\section*{Peel of an elastic copper strip: limits and scaling}

\subsection*{1. Premises and energy balance}

A copper strip (width $b$, thickness $h$, Young's modulus $E$) is bonded to a primer-coated glass core. A force $P$ peels it steadily and quasi-statically. Write $F=P/b$. The peel angle $\theta$, with $0\le\theta\le\pi$, is measured from the direction opposite to the advance of the front.

Premises: core and primer are rigid; the bonded strip is unstrained; the free arm is weightless, long and linear elastic under uniaxial stress; no residual stress acts. The arm strain is $f=F/(Eh)$, referred to the undeformed section.

Let the front advance by $da$. The arm gains the stretched length $(1+f)\,da$, and the load point moves by $(1+f-\cos\theta)\,da$ along the force. The new arm material stores $\tfrac12 Ff\,da$ per width. Work minus stored energy gives the energy release rate
\begin{equation}
G=F(1-\cos\theta)+\frac{F^2}{2Eh}.
\end{equation}
Steady growth requires $G=\Gamma$, where $\Gamma$ is the adhesion energy per area, including any dissipation at the front.

\subsection*{2. Dimensional analysis}

The quantities $G,F,E,h,\theta$ contain two independent dimensions, force and length. Three groups remain: $\theta$, $f$ and $g=G/(Eh)$. With $c=1-\cos\theta$,
\begin{equation}
g=cf+\tfrac12 f^2,\qquad f=\sqrt{c^2+2g}-c .
\end{equation}
The positive root is taken because $F>0$. Modulus and thickness enter only as the product $Eh$. At fixed $\Gamma$, $P\propto b$, so the width has no crossover.

\subsection*{3. Two regimes}

\textbf{Stiff arm}, $g\ll c^2$. Expansion in $g$ gives
\begin{equation}
f=\frac gc-\frac{g^2}{2c^3}+\dots,\qquad
F=\frac{\Gamma}{c}-\frac{\Gamma^2}{2c^3Eh}+\dots
\end{equation}
The leading force is independent of $E$ and $h$. At $\theta=\pi/2$ it is $F=\Gamma$.

\textbf{Stretching arm}, $g\gg c^2$. Expansion in $c$ gives
\begin{equation}
f=\sqrt{2g}-c+\frac{c^2}{2\sqrt{2g}}+\dots,\qquad
F=\sqrt{2\Gamma Eh}-cEh+\dots
\end{equation}

\textbf{Crossover.} Define it by equality of the two terms in $g$. Then $f=2c$ and $g=4c^2$, which locates it in each parameter:
\begin{equation}
F_\times=2cEh,\qquad (Eh)_\times=\frac{\Gamma}{4c^2},\qquad
\sin\frac{\theta_\times}{2}=\frac{g^{1/4}}{2}.
\end{equation}
The first holds at fixed $Eh$ and $\theta$, the second at fixed $\Gamma$ and $\theta$, the third at fixed $g$. Small $F$, large $Eh$ or large $\theta$ lies on the stiff side. The stretching share of $G$ is $f/(2c+f)$.

\subsection*{4. Angle at fixed adhesion energy}

Differentiating (2) at fixed $g$ gives $df/dc=-f/(c+f)$. Hence
\begin{equation}
\begin{aligned}
\theta\to0:&\quad f=\sqrt{2g}-\tfrac12\theta^2+\dots\\
\theta=\tfrac{\pi}{2}+\eta:&\quad f=f_{\pi/2}\Bigl(1-\frac{\eta}{1+f_{\pi/2}}\Bigr)+\dots\\
\theta=\pi-\delta:&\quad f=f_\pi\Bigl(1+\frac{\delta^2}{2(2+f_\pi)}\Bigr)+\dots
\end{aligned}
\end{equation}
The error is linear in misalignment at a right angle and quadratic at $\pi$.

\subsection*{5. Thickness: elastic limit at the root}

Take an inextensible arm clamped at the front, with tangent angle $\varphi(s)$, $\varphi(0)=0$, and bending stiffness per width $B=Eh^3/12$. Moment balance and its first integral for a long arm are
\begin{equation}
B\varphi''+F\sin(\theta-\varphi)=0,\qquad
\tfrac12B\varphi'^2=F\,[1-\cos(\theta-\varphi)].
\end{equation}
At the root $\tfrac12B\kappa_0^2=F(1-\cos\theta)=G$, where $\kappa_0=\varphi'(0)$. The outer-fibre bending strain is
\begin{equation}
\varepsilon_s=\frac{h\kappa_0}{2}=\sqrt{6g}.
\end{equation}
If the material is elastic up to a strain $\varepsilon_y$, the thickness must satisfy
\begin{equation}
h\ge h_y=\frac{6\Gamma}{E\varepsilon_y^2}.
\end{equation}
At $\theta=\pi/2$ the crossover thickness is $h_\times=\Gamma/(4E)$, so $h_y/h_\times=24/\varepsilon_y^2$. For $\varepsilon_y\ll1$ the elastic limit is reached long before the stretching regime. Since $f<g\le\varepsilon_y^2/6$ there, the stretching share stays below $\varepsilon_y^2/12$.

\subsection*{6. Arm length}

The bending length is $\lambda=\sqrt{B/F}=h/\sqrt{12f}$. For an infinite arm (7) gives
\begin{equation}
\tan\frac{\theta-\varphi}{4}=\tan\frac{\theta}{4}\;e^{-s/\lambda}.
\end{equation}
Let the arm have finite length $L$ and no end moment, with the force direction fixed. Near the end $\theta-\varphi=\delta_L\cosh[(L-s)/\lambda]$. Matching this to the tail $4\tan(\theta/4)e^{-s/\lambda}$ gives $\delta_L=8\tan(\theta/4)e^{-L/\lambda}$.

As the front advances, the root moment $B\kappa_0$ does work $B\kappa_0^2\,da$ on the newly freed element, which stores half of it. Thus $G=\tfrac12B\kappa_0^2=F(\cos\delta_L-\cos\theta)$, and for $L\gg\lambda$
\begin{equation}
\frac GF=1-\cos\theta-32\tan^2\!\frac{\theta}{4}\;e^{-2L/\lambda}+\dots
\end{equation}

\subsection*{7. Numbers for copper on the glass core}

\textbf{Modulus.} Compiled room-temperature values (D. N. Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The foil is modelled as an untextured polycrystal with the mean $\mu$ of the Voigt and Reuss shear moduli:
\begin{equation}
\begin{gathered}
K=\frac{C_{11}+2C_{12}}{3},\qquad \mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\\
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad
E=\frac{9K\mu}{3K+\mu}.
\end{gathered}
\end{equation}
This gives $E=$ 128 GPa.

\textbf{Reading.} A model test at $\theta=\pi/2$ has $P=$ 0.005 N, $b=$ 5 mm and $h=$ 20 $\mu$m. Then $F=$ 1 N/m and $\Gamma=$ 1.00 J/m$^2$. The stretching term contributes 1.96 × 10⁻⁷ J/m$^2$.

\textbf{Angle error.} A misalignment $\eta=$ 0.02 rad changes the inferred $\Gamma$ by $F\sin\eta$, which is 2.00\% of $F$. It equals the stretching term at $\sin\eta=f/2=$ 1.96 × 10⁻⁷.

\textbf{Elastic check.} The root strain is $\varepsilon_s=$ 0.00153. For an assumed elastic limit $\varepsilon_y=$ 0.002, $h_y=$ 11.7 $\mu$m, below the foil thickness. The model foil therefore bends elastically.

\textbf{Arm check.} The bending length is $\lambda=$ 9.23 mm. The leading finite-arm correction falls to a fraction 0.01 of $F$ at $L=$ 29.1 mm.

\textbf{Angle scan} at this $\Gamma$, from (2):

\begin{center}
\begin{tabular}{lll}
$\theta$ & $F$ (N/m) & stretching share of $G$\\
\hline
$\pi$ & 0.500 & 4.89 × 10⁻⁸\\
$\pi/2$ & 1 & 1.96 × 10⁻⁷\\
$\theta_\times$ & 1600 & $1/2$\\
$0$ & 2260 & $1$
\end{tabular}
\end{center}

Here $\theta_\times=$ 1.43 degrees. The right-angle test lies on the stiff side, where the peel force per width gives $\Gamma$ and $E$ enters through the stretching term alone.

The angle scan from (2) is plotted as $F$ against $\theta$, together with the leading terms of the two regimes, at fixed $\Gamma=$ 1.00 J/m$^2$ and $Eh=$ 2.55 × 10⁶ N/m. Well above $\theta_\times$ the force follows the stiff-arm law $\Gamma/c$; well below it the force levels off at $\sqrt{2\Gamma Eh}$ instead of diverging. Around $\theta_\times$ the full result lies visibly below both limits.

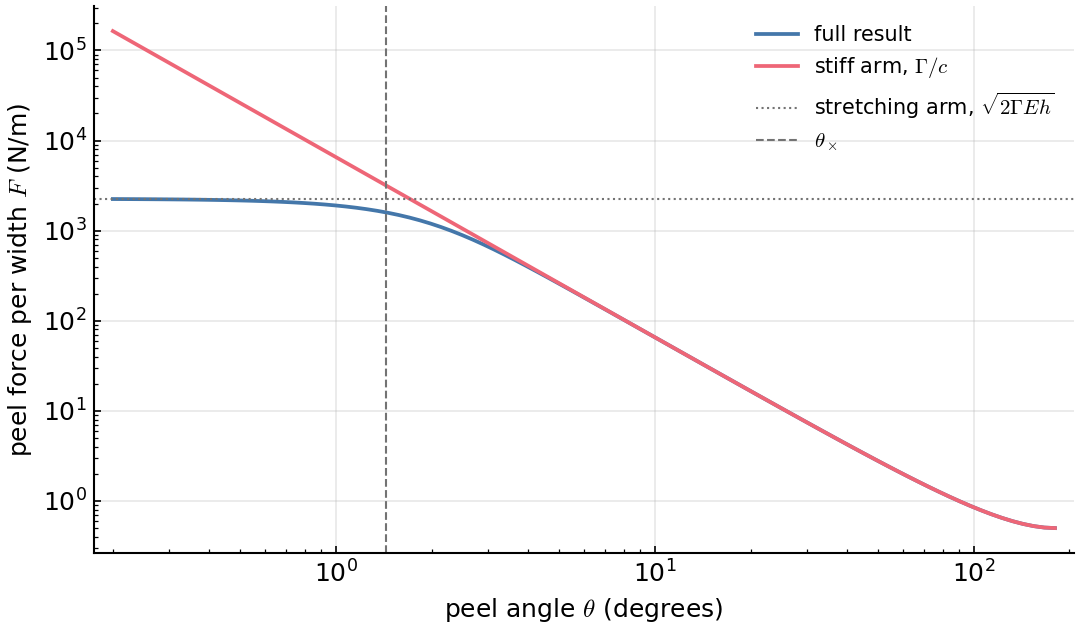

